# Young–Yamanouchi matrices of adjacent transpositions

## 1. Premises and conventions

**Spins.** There are $N$ spins $1/2$ with operators $\mathbf s_i$, in units of $\hbar$. The one-spin states $\alpha$ ($s_z=+1/2$) and $\beta$ ($s_z=-1/2$) are orthonormal. In a product such as $\alpha\beta\alpha$ the $i$-th factor belongs to spin $i$. The partial sums are

$$\hat{\mathbf S}_k=\mathbf s_1+\dots+\mathbf s_k ,$$

and $\hat{\mathbf S}_k^2$ has eigenvalues $S_k(S_k+1)$.

**Transpositions.** $P_{ij}$ exchanges the $i$-th and $j$-th factors of each product of spin states. It permutes an orthonormal basis and is its own inverse, so it is unitary and Hermitian. Adjacent transpositions are written $P_k\equiv P_{k,k+1}$, with $1\le k\le N-1$.

**Phases.** Every multiplet obeys the Condon–Shortley convention

$$\hat S_\pm|S,M\rangle=\sqrt{(S\mp M)(S\pm M+1)}\;|S,M\pm1\rangle . \tag{1}$$

**Coupling.** By the Clebsch–Gordan theorem, a multiplet $S$ and one further spin $1/2$ give one multiplet $S+1/2$ and, if $S>0$, one multiplet $S-1/2$. The old multiplet is taken as the first factor and the new spin as the second. With Condon–Shortley coefficients,

$$|S+\tfrac12,M\rangle=\sqrt{\frac{S+M+\frac12}{2S+1}}\,|S,M-\tfrac12\rangle\alpha+\sqrt{\frac{S-M+\frac12}{2S+1}}\,|S,M+\tfrac12\rangle\beta , \tag{2a}$$

$$|S-\tfrac12,M\rangle=-\sqrt{\frac{S-M+\frac12}{2S+1}}\,|S,M-\tfrac12\rangle\alpha+\sqrt{\frac{S+M+\frac12}{2S+1}}\,|S,M+\tfrac12\rangle\beta . \tag{2b}$$

Call (2a) an up step, $u$, and (2b) a down step, $d$.

Both are eigenvectors of $2\hat{\mathbf S}\cdot\mathbf s=2\hat S_zs_z+\hat S_+s_-+\hat S_-s_+$. By (1), its matrix on the two products appearing in (2) is

$$\begin{pmatrix}M-\frac12&\sqrt{(S+\frac12)^2-M^2}\\ \sqrt{(S+\frac12)^2-M^2}&-M-\frac12\end{pmatrix}.$$

Multiplying the coefficient columns of (2a) and (2b) by this matrix gives the eigenvalues

$$2\hat{\mathbf S}\cdot\mathbf s=S\quad(u),\qquad 2\hat{\mathbf S}\cdot\mathbf s=-S-1\quad(d). \tag{3}$$

## 2. The genealogical basis

Start from $S_0=0$ and add the spins in the order $1,2,\dots,N$, using (2) each time. The record of intermediate spins is a **path**

$$T=(S_1,\dots,S_N),\qquad S_k-S_{k-1}=\pm\tfrac12,\qquad S_k\ge0 .$$

Equivalently, a path is a word in $u$ and $d$ in which no initial segment has more letters $d$ than $u$. The resulting state with total projection $M$ is $|T,M\rangle$.

Three properties follow from the construction.

- Each coupling (2) is a real orthogonal change of basis. By induction on $N$, the states $|T,M\rangle$ form an orthonormal basis of the whole $2^N$-dimensional space.

- Undoing the couplings after level $j$ gives
$$|T,M\rangle=\sum_{m,\sigma}\Gamma(m,\sigma)\,|S_1\dots S_j;m\rangle\,|\sigma\rangle , \tag{4}$$
where $\sigma$ runs over the product states of spins $j+1,\dots,N$. Each $\Gamma$ is a product of coefficients from (2) for the later steps. It is therefore fixed by $S_j,\dots,S_N$, $M$, $m$ and $\sigma$, and is independent of $S_1,\dots,S_{j-1}$.

- Every term of (4) is an eigenvector of $\hat{\mathbf S}_j^2$ with the same eigenvalue. Hence $|T,M\rangle$ is a joint eigenvector of $\hat{\mathbf S}_1^2,\dots,\hat{\mathbf S}_N^2$ and $\hat S_{Nz}$. Two different basis states differ in at least one of these eigenvalues.

The quantities to be found are the matrix elements $\langle T',M'|P_k|T,M\rangle$.

## 3. Reduction to blocks of size one or two

### Dirac's identity

The triplet states of a pair, $\alpha\alpha$, $(\alpha\beta+\beta\alpha)/\sqrt2$ and $\beta\beta$, have $P_{ij}=+1$. The singlet $(\alpha\beta-\beta\alpha)/\sqrt2$ has $P_{ij}=-1$. The operator $(\mathbf s_i+\mathbf s_j)^2=\frac{3}{2}+2\,\mathbf s_i\cdot\mathbf s_j$ equals $2$ on the triplet and $0$ on the singlet. These four states span the pair space, so

$$P_{ij}=(\mathbf s_i+\mathbf s_j)^2-1=\tfrac12+2\,\mathbf s_i\cdot\mathbf s_j . \tag{5}$$

In particular, $(1-P_{ij})/2$ is the projector on the pair singlet.

### Selection rule

Conjugation by $P_k$ interchanges $\mathbf s_k$ and $\mathbf s_{k+1}$ and leaves the other spin operators unchanged.

- For $j<k$, the sum $\hat{\mathbf S}_j$ contains neither of the two.
- For $j>k$, it contains both, symmetrically.

Therefore

$$[P_k,\hat{\mathbf S}_j]=0\qquad(j\ne k). \tag{6}$$

An operator that commutes with a Hermitian operator has no matrix elements between eigenvectors of the latter with different eigenvalues. Apply this to each $\hat{\mathbf S}_j^2$ with $j\neq k$, and to $\hat S_{Nz}$:

$$\langle T',M'|P_k|T,M\rangle=0\quad\text{unless }M'=M\text{ and }S'_j=S_j\text{ for all }j\ne k . \tag{7}$$

Thus $S_k$ is the one label that $P_k$ can change.

### Independence of the other labels

Consider first the system of spins $1,\dots,k+1$. Fix $S_1,\dots,S_{k-1}$ and $S_{k+1}$, and abbreviate its genealogical states as $|S_k;m\rangle$. By (7),

$$P_k|S_k;m\rangle=\sum_{S_k'}p_{S_k'S_k}(m)\,|S_k';m\rangle . \tag{8}$$

*Projection.* Apply the lowering component of $\hat{\mathbf S}_{k+1}$ to (8). By (6) it commutes with $P_k$. By (1) it multiplies every state in (8) by the same factor, which is fixed by $S_{k+1}$ and $m$ and is nonzero for $m>-S_{k+1}$. Cancelling the factor gives $p(m-1)=p(m)$. So $p$ is independent of $m$.

*Later steps.* Insert (8) into (4) with $j=k+1$. The coefficients $\Gamma$ do not depend on $S_k$, and $p$ does not depend on $m$. Hence $p$ can be taken out of the sum, and the same matrix $p$ acts on the $N$-spin states.

*Earlier steps.* The first $k-1$ spins enter (2) as an orthonormal multiplet of spin $S_{k-1}$, on which $P_k$ acts as the identity. The coefficients in (2) do not depend on how that multiplet was built.

So $p$ is determined by $S_{k-1}$ and $S_{k+1}$, and it may be evaluated with $k+1$ spins at $m=S_{k+1}$. From here on write

$$S\equiv S_{k-1},\qquad g\equiv2S+1 .$$

The possible pairs of steps are:

| Steps $k,\,k+1$ | $S_k$ | $S_{k+1}$ | Exists for |
|---|---|---|---|
| $uu$ | $S+1/2$ | $S+1$ | $S\ge0$ |
| $dd$ | $S-1/2$ | $S-1$ | $S\ge1$ |
| $ud$ | $S+1/2$ | $S$ | $S\ge0$ |
| $du$ | $S-1/2$ | $S$ | $S\ge1/2$ |

For like steps, $S_{k+1}$ determines $S_k$ and the block is $1\times1$. For unlike steps the block is $2\times2$ if $S>0$, and $1\times1$ if $S=0$.

## 4. Like steps

The states in question lie in the product of the multiplet $S$ with the four states of the pair $(k,k+1)$. Split this space according to the spin of the pair:

$$S\otimes\left(\tfrac12\otimes\tfrac12\right)=(S\otimes1)\oplus(S\otimes0).$$

By (5), $P_k=+1$ on the first summand and $P_k=-1$ on the second.

Every state in $S\otimes0$ has total spin $S$. A state with $S_{k+1}=S\pm1$ is therefore orthogonal to this summand and lies entirely in $S\otimes1$. Hence

$$P_k|uu\rangle=|uu\rangle,\qquad P_k|dd\rangle=|dd\rangle . \tag{9}$$

The symmetry is also visible in the coefficients. The top $uu$ state is $|S,S\rangle\alpha\alpha$. In the top $dd$ state, two applications of (2b) give $|S,S-1\rangle\alpha\beta$ and $|S,S-1\rangle\beta\alpha$ the same coefficient, $-\sqrt{(2S-1)/(2Sg)}$, and the remaining terms contain $\alpha\alpha$ or $\beta\beta$.

## 5. Unlike steps

Take $S>0$ and $m=S_{k+1}=S$. Three orthonormal products have this projection:

$$A=|S,S\rangle\,\alpha\beta,\qquad B=|S,S\rangle\,\beta\alpha,\qquad C=|S,S-1\rangle\,\alpha\alpha .$$

The last two factors belong to spins $k$ and $k+1$, so

$$P_kA=B,\qquad P_kB=A,\qquad P_kC=C . \tag{10}$$

### The state $ud$

The second step goes down from $S+1/2$. Use (2b) with $S$ replaced by $S+1/2$ and with $M=S$:

$$|ud\rangle=-\frac1{\sqrt{g+1}}\,|S+\tfrac12,S-\tfrac12\rangle\alpha+\sqrt{\frac g{g+1}}\,|S+\tfrac12,S+\tfrac12\rangle\beta .$$

The first step goes up from $S$. By (2a),

$$|S+\tfrac12,S+\tfrac12\rangle=|S,S\rangle\alpha ,$$

$$|S+\tfrac12,S-\tfrac12\rangle=\sqrt{\frac{g-1}g}\,|S,S-1\rangle\alpha+\frac1{\sqrt g}\,|S,S\rangle\beta .$$

Substitution gives

$$|ud\rangle=\frac{gA-B-\sqrt{g-1}\,C}{\sqrt{g(g+1)}} . \tag{11}$$

### The state $du$

The second step goes up from $S-1/2$ to the top state of spin $S$. By (2a),

$$|du\rangle=|S-\tfrac12,S-\tfrac12\rangle\alpha .$$

The first step goes down from $S$. By (2b) with $M=S-1/2$,

$$|S-\tfrac12,S-\tfrac12\rangle=-\frac1{\sqrt g}\,|S,S-1\rangle\alpha+\sqrt{\frac{g-1}g}\,|S,S\rangle\beta .$$

Hence

$$|du\rangle=\frac{\sqrt{g-1}\,B-C}{\sqrt g} . \tag{12}$$

The squared norms of the numerators in (11) and (12) are $g^2+1+(g-1)=g(g+1)$ and $(g-1)+1=g$. Their scalar product is $-\sqrt{g-1}+\sqrt{g-1}=0$. The two states are thus orthonormal, as Section 2 requires.

### Matrix elements

By (10),

$$P_k|ud\rangle=\frac{-A+gB-\sqrt{g-1}\,C}{\sqrt{g(g+1)}},\qquad P_k|du\rangle=\frac{\sqrt{g-1}\,A-C}{\sqrt g}.$$

Take scalar products with (11) and (12):

$$\langle ud|P_k|ud\rangle=\frac{-g-g+(g-1)}{g(g+1)}=-\frac1g ,$$

$$\langle du|P_k|du\rangle=\frac{0+0+1}{g}=+\frac1g ,$$

$$\langle du|P_k|ud\rangle=\frac{g\sqrt{g-1}+\sqrt{g-1}}{g\sqrt{g+1}}=\frac{\sqrt{g^2-1}}{g}.$$

The fourth element equals the third, because $P_k$ is Hermitian and the elements are real.

### The case $S=0$

Here $g=1$. The product $C$ and the path $du$ do not exist. Equation (11) reduces to $(A-B)/\sqrt2$, the singlet of the pair, so $P_k=-1$. This is the value $-1/g$ found above.

## 6. Result

For spins $1/2$ coupled in the order $1,\dots,N$ with the phases (2), the matrix of $P_{k,k+1}$ is block diagonal. It is independent of $M$, and it connects paths that agree at every level other than $k$.

- **Like steps**, $S_{k+1}=S_{k-1}\pm1$: the block is $+1$.
- **Unlike steps with** $S_{k-1}=S_{k+1}=0$: the block is $-1$.
- **Unlike steps with** $S_{k-1}=S_{k+1}=S>0$: in the order $(ud,\,du)$ the block is

$$\boxed{\;P_{k,k+1}=\begin{pmatrix}-\dfrac1{2S+1}&\sqrt{1-\dfrac1{(2S+1)^2}}\\ \sqrt{1-\dfrac1{(2S+1)^2}}&+\dfrac1{2S+1}\end{pmatrix}\;} \tag{13}$$

The block is real and symmetric, with trace $0$, determinant $-1$ and square $1$. It is therefore an orthogonal reflection.

The vector that it reverses is the pair singlet $(A-B)/\sqrt2$. Its scalar products with (11) and (12) give the expansion

$$\frac{A-B}{\sqrt2}=\sqrt{\frac{g+1}{2g}}\,|ud\rangle-\sqrt{\frac{g-1}{2g}}\,|du\rangle .$$

With $v$ the column of these two coefficients, (13) equals $1-2vv^{\mathsf T}$.

If each basis state is multiplied by a sign $\varepsilon_T$, the diagonal elements stay the same and an off-diagonal element is multiplied by $\varepsilon_T\varepsilon_{T'}$. The positive root in (13) thus belongs to the convention (2).

## 7. Tableau form

### Paths as tableaux

Write the number $k$ in the first row of a diagram if step $k$ is $u$, and in the second row if it is $d$. Fill each row from the left. The rows then increase, and the condition $S_k\ge0$ makes the columns increase. Paths ending at $S_N$ therefore correspond one to one to standard Young tableaux with row lengths $N/2+S_N$ and $N/2-S_N$.

Before step $k$ the two rows hold

$$n_u=\frac{k-1}2+S,\qquad n_d=\frac{k-1}2-S$$

boxes. Define the **content** $c_k$ as the column number minus the row number of the box holding $k$. An up step fills row $1$, column $n_u+1$. A down step fills row $2$, column $n_d+1$. Hence

$$c_k=n_u\quad(u),\qquad c_k=n_d-1\quad(d). \tag{14}$$

Define the **axial distance** $r=c_{k+1}-c_k$. Since $n_u-n_d=2S$:

- for $uu$ and $dd$, the two boxes are neighbours in a row, and $r=1$;
- for $ud$, $r=(n_d-1)-n_u=-g$;
- for $du$, $r=n_u-(n_d-1)=+g$.

All the cases of Section 6 now take one form, Young's orthogonal form:

$$P_k|T,M\rangle=\frac1r\,|T,M\rangle+\sqrt{1-\frac1{r^2}}\;|T^*,M\rangle . \tag{15}$$

Here $T^*$ is $T$ with the numbers $k$ and $k+1$ interchanged. If they share a row ($r=1$) or a column ($r=-1$), then $T^*$ is not standard, and its coefficient vanishes.

### Contents as eigenvalues

Define the Jucys–Murphy operators $X_k=\sum_{i<k}P_{ik}$. By (5),

$$X_k=\frac{k-1}2+2\,\hat{\mathbf S}_{k-1}\cdot\mathbf s_k .$$

By (3) and (4), $|T,M\rangle$ is an eigenvector of $X_k$. The eigenvalue is $(k-1)/2+S$ for an up step and $(k-1)/2-S-1$ for a down step. These are the contents (14).

For $i<k$ one has $P_kP_{ik}P_k=P_{i,k+1}$. Summing over $i$ gives $X_{k+1}=P_kX_kP_k+P_k$. Multiply by $P_k$ on the right:

$$X_{k+1}P_k-P_kX_k=1 .$$

The expectation value in $|T,M\rangle$ is $(c_{k+1}-c_k)\langle P_k\rangle=1$. This gives the diagonal element $1/r$ a second time, without the expansions (11) and (12).

### Other permutations

Adjacent transpositions generate the symmetric group. The matrix of any permutation is therefore a product of matrices (15), and is real and orthogonal. Distant transpositions follow by the recursion

$$P_{i,k+1}=P_kP_{ik}P_k\qquad(i<k). \tag{16}$$

The matrices represent the operators in an orthonormal basis, so they inherit the relations $P_k^2=1$ and $P_kP_{k+1}P_k=P_{k+1}P_kP_{k+1}$.

## 8. Three spins

For three spins there is one quartet, $uuu$, and there are two doublets. By (2), the doublet states with $M=1/2$ are

$$|uud\rangle=\frac{2\alpha\alpha\beta-\alpha\beta\alpha-\beta\alpha\alpha}{\sqrt6},\qquad|udu\rangle=\frac{\alpha\beta\alpha-\beta\alpha\alpha}{\sqrt2}.$$

Use the order $(uud,\,udu)$.

- For $P_{12}$, the first two steps start from $S_0=0$. They are $uu$ in the first state and $ud$ in the second, giving $+1$ and $-1$.
- For $P_{23}$, the last two steps start from $S_1=1/2$. They are $ud$ and $du$, so (13) applies with $g=2$.
- By (16), $P_{13}=P_{23}P_{12}P_{23}$.

The matrices are

$$P_{12}=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\quad P_{23}=\frac12\begin{pmatrix}-1&\sqrt{3}\\ \sqrt{3}&1\end{pmatrix},\quad P_{13}=\frac12\begin{pmatrix}-1&-\sqrt{3}\\ -\sqrt{3}&1\end{pmatrix}. \tag{17}$$

Their sum is zero. This agrees with (5), which gives $P_{12}+P_{23}+P_{13}=\hat{\mathbf S}_N^2-\frac{3}{4}$ for three spins. On the quartet all steps are alike, and each transposition equals $+1$.

Each matrix in (17) has the form

$$F(\phi)=\begin{pmatrix}\cos\phi&\sin\phi\\ \sin\phi&-\cos\phi\end{pmatrix},\qquad\phi_{12}=0,\quad\phi_{23}=\frac{2\pi}{3},\quad\phi_{13}=-\frac{2\pi}{3} .$$

## 9. Doublets of a linear chain of three hydrogen atoms

### Model

Three hydrogen atoms lie on a line and are numbered in order along it. Assume that each carries one localised spin $1/2$, and that at fixed geometry the spins interact through the exchange Hamiltonian

$$H=\sum_{i<j}J_{ij}\left(\mathbf s_i\cdot\mathbf s_j-\tfrac{1}{4}\right)=\frac12\sum_{i<j}J_{ij}\,(P_{ij}-1). \tag{18}$$

The second form follows from (5). With this convention an isolated pair has its singlet $J_{ij}$ below its triplet. The quartet has energy zero.

### Energies

Insert (17) and write $J_\Sigma=J_{12}+J_{23}+J_{13}$. On the doublets,

$$H=-\frac{J_\Sigma}2+\frac12\begin{pmatrix}a&b\\b&-a\end{pmatrix},\qquad a=J_{12}-\frac{J_{23}+J_{13}}2,\qquad b=\frac{\sqrt{3}}{2}\,(J_{23}-J_{13}).$$

Take the three couplings not all equal, and put $a=\Delta\cos\theta$, $b=\Delta\sin\theta$ with $\Delta>0$. Then $H=-J_\Sigma/2+(\Delta/2)F(\theta)$. The eigenvalues of $F$ are $\pm1$, so

$$E_\pm=-\frac{J_\Sigma}2\pm\frac\Delta2,\qquad\Delta^2=\frac{(J_{12}-J_{23})^2+(J_{23}-J_{13})^2+(J_{13}-J_{12})^2}2 . \tag{19}$$

### Lower doublet

The eigenvector of $F(\theta)$ with eigenvalue $-1$ is

$$|\psi_-\rangle=-\sin\frac\theta2\,|uud\rangle+\cos\frac\theta2\,|udu\rangle .$$

In this state $\langle F(\phi)\rangle=-\cos\theta\cos\phi-\sin\theta\sin\phi$. The expectation values of the transpositions and the pair singlet weights are therefore

$$\langle P_{ij}\rangle=-\cos(\theta-\phi_{ij}),\qquad w_{ij}=\frac{1-\langle P_{ij}\rangle}2 . \tag{20}$$

The three weights add up to 1.5, because the matrices (17) add up to zero.

The same matrices give the spin populations $\rho_i=\langle2s_{iz}\rangle$ at $M=1/2$. In a state with $S_N=M=1/2$, the projection theorem for vector operators gives $\rho_i=\langle\mathbf s_i\cdot\hat{\mathbf S}_N\rangle/[S_N(S_N+1)]$. Let $j$ and $l$ be the other two atoms. By (5) and the vanishing sum of (17),

$$\mathbf s_i\cdot\hat{\mathbf S}_N=\tfrac{1}{4}+\tfrac{1}{2}(P_{ij}+P_{il})=\tfrac{1}{4}-\tfrac{1}{2}P_{jl}$$

on the doublets. Hence

$$\rho_i=\frac{1}{3}\left(1-2\langle P_{jl}\rangle\right) . \tag{21}$$

For a symmetric chain with $J_{12}=J_{23}>J_{13}$, one has $a>0$ and $b/a=\sqrt{3}$, so $\theta$ = 60°. Then $\langle P_{13}\rangle=1$, so the end spins form a triplet. The other weights are $w_{12}=w_{23}$ = 0.75, and the populations are 0.667 on each end atom and -0.333 on the middle atom.

### Numerical illustration

Take an unsymmetric chain with distances $R_{12}$ = 0.9 Å and $R_{23}$ = 1.1 Å, so that $R_{13}=R_{12}+R_{23}$. Assume the distance law

$$J_{ij}=J_0\,e^{-R_{ij}/\ell},$$

with the assumed parameters $J_0$ = 20 eV and $\ell$ = 0.5 Å. The numbers below are results of this model.

| Transposition | $R_{ij}$ (Å) | $J_{ij}$ (eV) | $\langle P_{ij}\rangle$ in $\psi_-$ | $w_{ij}$ |
|---|---|---|---|---|
| $P_{12}$ | 0.9 | 3.31 | -0.783 | 0.891 |
| $P_{23}$ | 1.1 | 2.22 | -0.148 | 0.574 |
| $P_{13}$ | 2.0 | 0.366 | 0.930 | 0.035 |

The couplings give $J_\Sigma$ = 5.89 eV, $a$ = 2.01 eV and $b$ = 1.60 eV. The doublet splitting is $\Delta$ = 2.57 eV, and the mixing angle is $\theta$ = 38.5°. The last two columns of the table follow from (20).

By (19), the doublets lie at $E_-$ = −4.23 eV and $E_+$ = −1.66 eV, both below the quartet. Diagonalising (18) as an $8\times8$ matrix in the product basis gives −4.23 eV twice, −1.66 eV twice and zero four times, in agreement.

The lower doublet has the coefficient -0.330 on $|uud\rangle$ and 0.944 on $|udu\rangle$. The path $udu$, with a singlet on the shorter bond, has the larger weight. Alone it would have the energy $-(J_\Sigma+a)/2$ = −3.95 eV. The off-diagonal element supplied by (13) lowers this by $(\Delta-a)/2$ = 0.280 eV.

By (21), the spin populations are 0.432, -0.287 and 0.855, in order along the chain. They add up to one. The largest is on the third atom, at the end of the longer bond, and the middle atom is polarised opposite to the total spin.

The populations of the two end atoms cross at 0.667 when the chain is symmetric, and there the middle atom reaches its most negative value, -0.333. The curves show (21) for the lower doublet as $R_{12}$ is varied at fixed $R_{23}$ = 1.1 Å and $\ell$ = 0.5 Å, with a vertical line at the chain of the table. To either side of the crossing, the pair on the shorter bond approaches a singlet and the spin collects on the remaining atom.

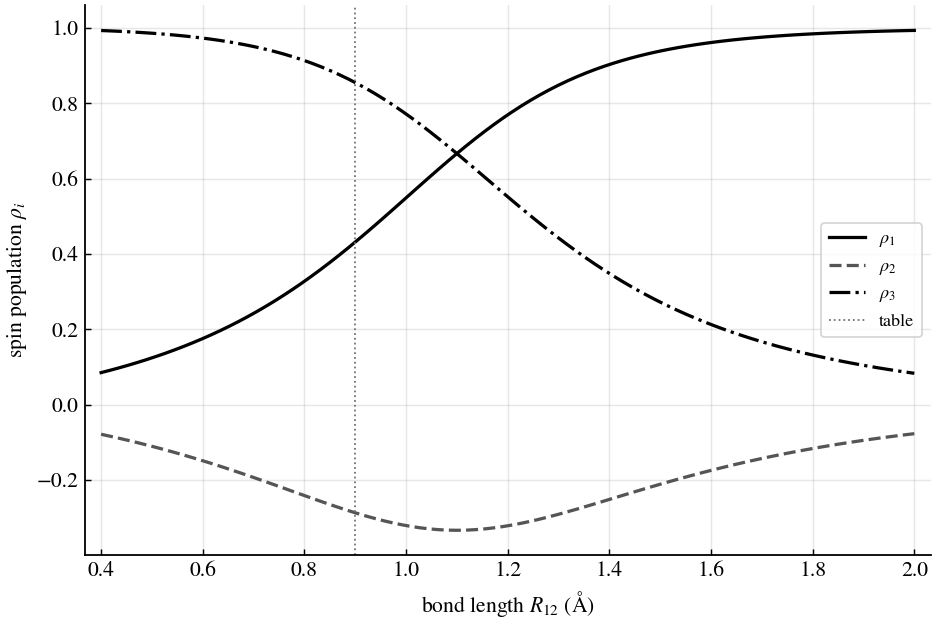

